# Acoustic-phonon-limited conductivity at arbitrary degeneracy

Under the premises below, the conductivity of an n-type semiconductor limited by acoustic phonons has a closed form in the reduced Fermi level at any degeneracy. The six problems below derive it from the scattering rate, turn it into a mobility, and apply it to a model of heavily doped n-type silicon.

**Conventions.** The elementary charge is $e>0$, so an electron carries $-e$. The energy $E$ is measured from the conduction band edge, and so is the Fermi level $E_F$. The reduced Fermi level is $\eta=E_F/k_BT$, and the equilibrium occupation is $f_0(E)=1/[1+\exp(E/k_BT-\eta)]$. The Fermi integrals are unnormalised:

$$F_j(\eta)=\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}},\qquad F_0(\eta)=\ln(1+e^\eta).$$

**Premises.**

- The band has $N_v$ equivalent parabolic, ellipsoidal valleys with masses $m_l$ (once) and $m_t$ (twice). The long axes are shared equally among the three cube axes.
- Electrons scatter within their valley from longitudinal acoustic phonons through an unscreened deformation potential $\Xi$. No other scattering is counted.
- The phonon energy is small compared with $k_BT$ and with the electron energies that carry the current. Collisions are then treated as elastic, and the phonons are in equipartition.
- One longitudinal elastic constant $c_l=\rho v_s^2$ describes all directions, with $\rho$ the mass density and $v_s$ the sound velocity. Both $c_l$ and $\Xi$ are independent of temperature.

## Problem 1: The relaxation time

The lattice displacement $\mathbf u$ shifts the band edge by $\Xi\,\nabla\cdot\mathbf u$. Find the relaxation time $\tau(E)$ in terms of $g(E)$, the density of states per volume for one spin and one valley. Show that the result holds for a degenerate electron gas.

### Solution

In a crystal of volume $\Omega$, a longitudinal mode of wavevector $q$ and frequency $\omega=v_sq$ has the displacement amplitude $\sqrt{\hbar/(2\rho\Omega\omega)}$. The divergence adds a factor $q$. The squared matrix element is therefore

$$|M|^2=\frac{\Xi^2\hbar q^2}{2\rho\Omega\omega}\times\begin{cases}N_q&\text{absorption}\\N_q+1&\text{emission}\end{cases}$$

where $N_q=1/(e^{x}-1)$ and $x=\hbar\omega/k_BT$. Since $q^2/(\rho\omega)=\omega/c_l$, the two processes add up to

$$\frac{\Xi^2\hbar\omega}{2c_l\Omega}(2N_q+1)=\frac{\Xi^2k_BT}{c_l\Omega}\;\frac{x}{2}\coth\frac{x}{2}.$$

The last factor tends to 1 as $x\to0$. This is equipartition, and it removes $q$ from the expression. Fermi's golden rule with elastic collisions gives

$$W(\mathbf k,\mathbf k')=\frac{2\pi}{\hbar}\frac{\Xi^2k_BT}{c_l\Omega}\,\delta(E'-E).$$

This rate is symmetric in $\mathbf k$ and $\mathbf k'$. The Pauli factors then cancel in the collision term:

$$\sum_{\mathbf k'}W\,[f'(1-f)-f(1-f')]=\sum_{\mathbf k'}W\,(f'-f).$$

Write $f=f_0(E)+f_1(\mathbf k)$, where $f_1$ is the response to a uniform field and is odd in $\mathbf k$, measured from the valley centre. The $f_0$ terms cancel because $E'=E$. The sum over $f_1'$ vanishes because $W$ is the same for $\mathbf k'$ and $-\mathbf k'$. What remains is $-f_1/\tau$. With $\sum_{\mathbf k'}\delta(E'-E)=\Omega g(E)$,

$$\boxed{\frac1{\tau(E)}=\frac{2\pi\,\Xi^2k_BT}{\hbar c_l}\,g(E)}$$

No step assumed a small occupation, so the same $\tau(E)$ serves at every degeneracy.

## Problem 2: Two masses for two purposes

Find $g(E)$ for an ellipsoidal valley. Then find the mean of $v_x^2$ at energy $E$, averaged over the constant-energy surface with the density-of-states weight and over all valleys.

### Solution

The states below $E$ fill an ellipsoid in $\mathbf k$-space with semi-axes $\sqrt{2m_iE}/\hbar$. For one spin there are $1/(8\pi^3)$ states per unit $\mathbf k$-volume and unit crystal volume. Their number per volume is

$$\frac{1}{8\pi^3}\,\frac{4\pi}{3}\,\frac{(2E)^{3/2}\sqrt{m_lm_t^2}}{\hbar^3}.$$

Its derivative with respect to $E$ is

$$g(E)=\frac{(2m_d)^{3/2}\sqrt E}{4\pi^2\hbar^3},\qquad m_d=(m_lm_t^2)^{1/3}.$$

Thus $m_d$ is the density-of-states mass of a single valley, and the valley count stays outside it.

For the velocity, set $k_i=\sqrt{2m_i}\,w_i/\hbar$. The energy becomes $E=w^2$, so the constant-energy surface is a sphere in $\mathbf w$-space, and the states are spread evenly over its directions. The velocity is $v_i=\hbar k_i/m_i=\sqrt{2/m_i}\,w_i$. On the sphere the mean of $w_i^2$ is $E/3$, hence

$$\overline{v_i^2}=\frac{2E}{3m_i}.$$

Along $x$, one third of the valleys show the mass $m_l$ and two thirds show $m_t$. The valley average is

$$\langle v_x^2\rangle=\frac{2E}{3m_c},\qquad \frac1{m_c}=\frac13\left(\frac1{m_l}+\frac2{m_t}\right).$$

The mass $m_d$ counts states, while the conductivity mass $m_c$ measures the response to a field.

## Problem 3: The conductivity

Solve the linearised Boltzmann equation for a uniform field $\mathcal E$ along $x$ and find $\sigma$ in closed form.

### Solution

The force is $-e\mathcal E$. In the steady state, to first order in the field,

$$-e\mathcal E\,v_x\frac{df_0}{dE}=-\frac{f_1}{\tau}\quad\Rightarrow\quad f_1=e\mathcal E\,\tau v_x\frac{df_0}{dE}.$$

The current density is $-e$ times the sum of $v_xf_1$ over both spins, all valleys and all $\mathbf k$, per volume. Dividing by $\mathcal E$ gives

$$\sigma=2e^2N_v\int_0^\infty\frac{2E}{3m_c}\,\tau(E)\,g(E)\left(-\frac{df_0}{dE}\right)dE.$$

Problem 1 supplies the product

$$\tau(E)\,g(E)=\frac{\hbar c_l}{2\pi\,\Xi^2k_BT},$$

which does not depend on energy and leaves the integral. The remaining integral is done by parts. The boundary terms vanish, because $Ef_0$ is zero at both ends:

$$\int_0^\infty E\left(-\frac{df_0}{dE}\right)dE=\int_0^\infty f_0\,dE=k_BT\ln(1+e^\eta).$$

The factors $k_BT$ cancel, and

$$\boxed{\sigma=\frac{2e^2\hbar c_lN_v}{3\pi m_c\Xi^2}\,\ln(1+e^\eta)}$$

At fixed $m_c$, the prefactor contains neither $T$ nor $m_d$. A larger density of states adds carriers at a given energy and shortens their relaxation time by the same factor. At a fixed carrier density, $T$ and $m_d$ still enter through $\eta$.

## Problem 4: The mobility and its two limits

Define the mobility by $\mu=\sigma/(en)$, with $n$ the electron density. Express it through $F_0$ and $F_{1/2}$, and find its non-degenerate and degenerate limits.

### Solution

Counting both spins and all valleys,

$$n=2N_v\int_0^\infty g f_0\,dE=\frac{N_v(2m_dk_BT)^{3/2}}{2\pi^2\hbar^3}\,F_{1/2}(\eta).$$

Division of $\sigma$ by $en$ gives

$$\mu=\frac{4\pi e\hbar^4c_l}{3m_c\Xi^2(2m_dk_BT)^{3/2}}\,\frac{F_0(\eta)}{F_{1/2}(\eta)}.$$

**Non-degenerate limit.** For $\eta\to-\infty$ the occupation is $e^{\eta-x}$, so $F_0\to e^\eta$ and $F_{1/2}\to(\sqrt\pi/2)e^\eta$. The mobility becomes

$$\mu_0=\frac{2\sqrt{2\pi}}{3}\,\frac{e\hbar^4c_l}{m_cm_d^{3/2}(k_BT)^{3/2}\Xi^2}.$$

With this as the unit, the general result reads

$$\boxed{\mu=\mu_0\,\frac{\sqrt\pi}{2}\,\frac{F_0(\eta)}{F_{1/2}(\eta)}}$$

**Degenerate limit.** For $\eta\to\infty$ the occupation tends to a step, so $F_0\to\eta$ and $F_{1/2}\to\tfrac23\eta^{3/2}$. The density then fixes the Fermi level:

$$E_F=\frac{\hbar^2}{2m_d}\left(\frac{3\pi^2n}{N_v}\right)^{2/3}.$$

Inserting $\eta=E_F/k_BT$ gives

$$\mu_{\rm deg}=\frac{\pi e\hbar^3c_l}{m_cm_d\Xi^2k_BT}\left(\frac{N_v}{3\pi^2n}\right)^{1/3}\propto T^{-1}n^{-1/3}.$$

One factor $T$ comes from the number of phonons. The factor $n^{-1/3}$ comes from $\tau\propto E^{-1/2}$ at the Fermi level, where $E_F\propto n^{2/3}$.

## Problem 5: Power laws between the limits

Between the limits the mobility follows no single power law. Find the local exponents of $\mu$ with respect to $n$ at fixed $T$, and with respect to $T$ at fixed $n$.

### Solution

Since the prefactor of $\sigma$ is constant, $\mu=\sigma/(en)$ varies as $F_0(\eta)/n$. The Fermi level follows from $F_{1/2}(\eta)\propto nT^{-3/2}$. Both exponents therefore depend on one function,

$$s(\eta)=\frac{d\ln F_0}{d\ln F_{1/2}}.$$

The derivatives are $dF_0/d\eta=1/(1+e^{-\eta})$ and $dF_{1/2}/d\eta=\tfrac12F_{-1/2}$, so

$$s=\frac{2F_{1/2}(\eta)}{(1+e^{-\eta})\,F_0(\eta)\,F_{-1/2}(\eta)}.$$

The chain rule gives

$$\left.\frac{\partial\ln\mu}{\partial\ln n}\right|_T=s-1,\qquad\left.\frac{\partial\ln\mu}{\partial\ln T}\right|_n=-\frac32\,s.$$

In the non-degenerate limit $s\to1$, and the exponents are $0$ and $-3/2$. In the degenerate limit $F_{-1/2}\to2\sqrt\eta$, so $s\to2/3$, and the exponents are $-1/3$ and $-1$. Both pairs agree with Problem 4.

## Problem 6: Heavily doped n-type silicon

Take an electron density of 10²⁰ cm$^{-3}$ at 300 K. Find the acoustic-phonon-limited mobility in a model with the elastic constants of silicon. Compare it with both limiting formulas, and find the change on heating to 400 K at the same density.

### Solution

**Inputs.** The compiled elastic constants (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model uses them at both temperatures. Its assumed parameters are $N_v=$ 6, $m_l=$ 0.9 $m_e$, $m_t=$ 0.2 $m_e$ and $\Xi=$ 9 eV, where $m_e$ is the free-electron mass. The mobilities below are results of this model.

**Elastic constant.** A longitudinal strain of amplitude $\Delta$ along the unit vector $\mathbf n$ has components $\Delta n_in_j$. Its energy density in a cubic crystal is $\tfrac12C(\mathbf n)\Delta^2$ with

$$C(\mathbf n)=C_{11}\sum_in_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2.$$

Over all directions, the mean of $n_i^4$ is $1/5$ and the mean of $n_i^2n_j^2$ for $i\ne j$ is $1/15$. Each sum has three terms. The model sets its single elastic constant equal to the mean of $C(\mathbf n)$:

$$c_l=\frac{3C_{11}+2C_{12}+4C_{44}}5.$$

This gives $c_l=$ 189 GPa.

**Masses.** Problem 2 gives $m_d=$ 0.330 $m_e$ and $m_c=$ 0.270 $m_e$.

**Fermi level.** The density formula of Problem 4 requires

$$F_{1/2}(\eta)=\frac{2\pi^2\hbar^3n}{N_v(2m_dk_BT)^{3/2}}.$$

The right-hand side is 3.10, and the numerical root is $\eta=$ 2.44. The Fermi level lies 63.0 meV above the band edge.

**Mobility.** The three formulas give:

| Formula | Mobility (cm²/(V s)) |
|---|---|
| Non-degenerate, $\mu_0$ | 2780 |
| Degenerate, $\mu_{\rm deg}$ | 2210 |
| Full Fermi integrals, $\mu$ | 2000 |

Both limits lie above the full result: $\mu_0$ by a factor of 1.39 and $\mu_{\rm deg}$ by a factor of 1.11. The corresponding conductivity is 3.20 × 10⁴ S/cm.

The full mobility stays below both limiting formulas over the whole density range shown, approaching $\mu_0$ at the low end and $\mu_{\rm deg}$ at the high end. All three are plotted against the electron density at 300 K, with the elastic constant, masses, valley count and deformation potential of the model held fixed.

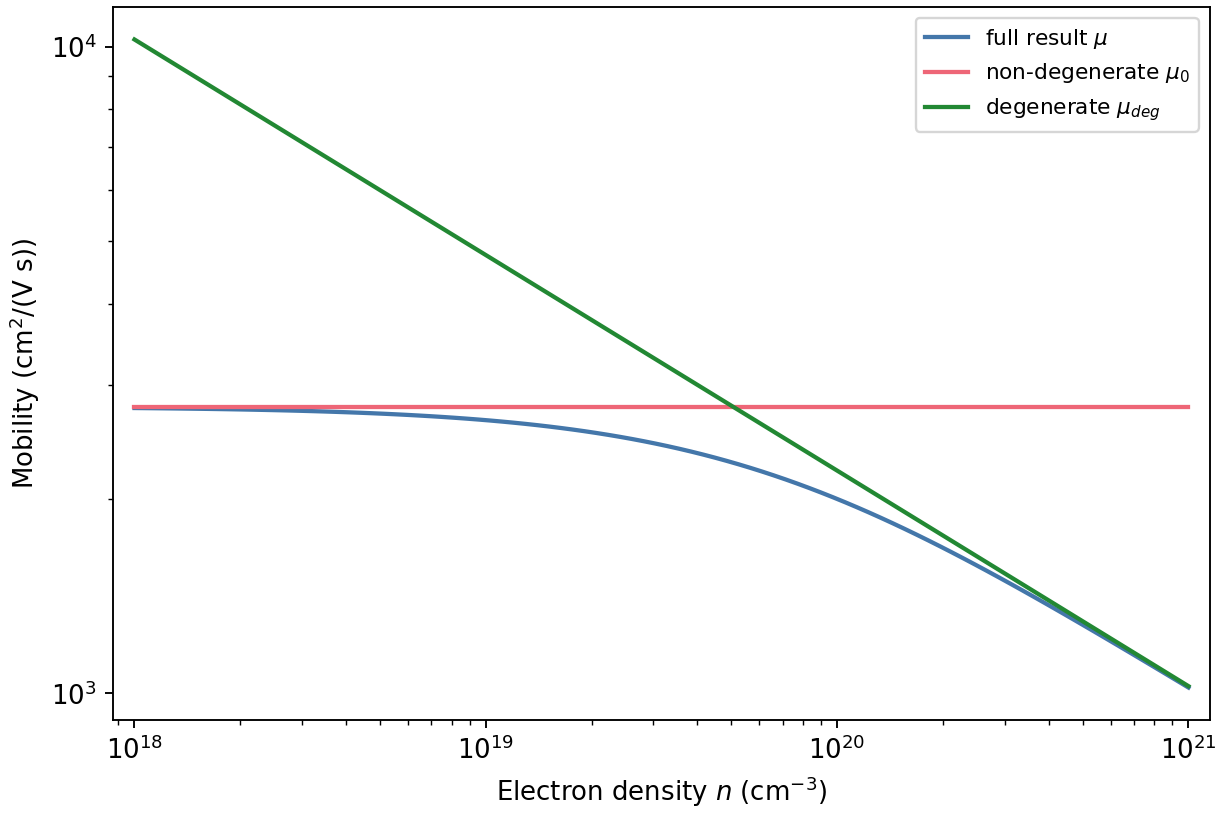

**Dependence on density.** The same steps at lower densities and 300 K show how degeneracy reduces the mobility:

| $n$ (cm$^{-3}$) | $\eta$ | $\mu/\mu_0$ |
|---|---|---|
| 10¹⁸ | −3.34 | 0.995 |
| 10¹⁹ | −0.927 | 0.953 |
| 10²⁰ | 2.44 | 0.720 |

**Dependence on temperature.** At 10²⁰ cm$^{-3}$ and 300 K, Problem 5 gives $s=$ 0.778. The local exponents are −0.222 for density and −1.17 for temperature. Both lie between their limiting values.

At 400 K the density condition has the root $\eta=$ 1.60, and the mobility is 1420 cm²/(V s). Scaling the value at 300 K with the non-degenerate law $T^{-3/2}$ would give 1300 cm²/(V s), which is too low. In this model, re-solving for the Fermi level gives the temperature correction, since $\sigma$ then follows from $\ln(1+e^\eta)$ with an unchanged prefactor.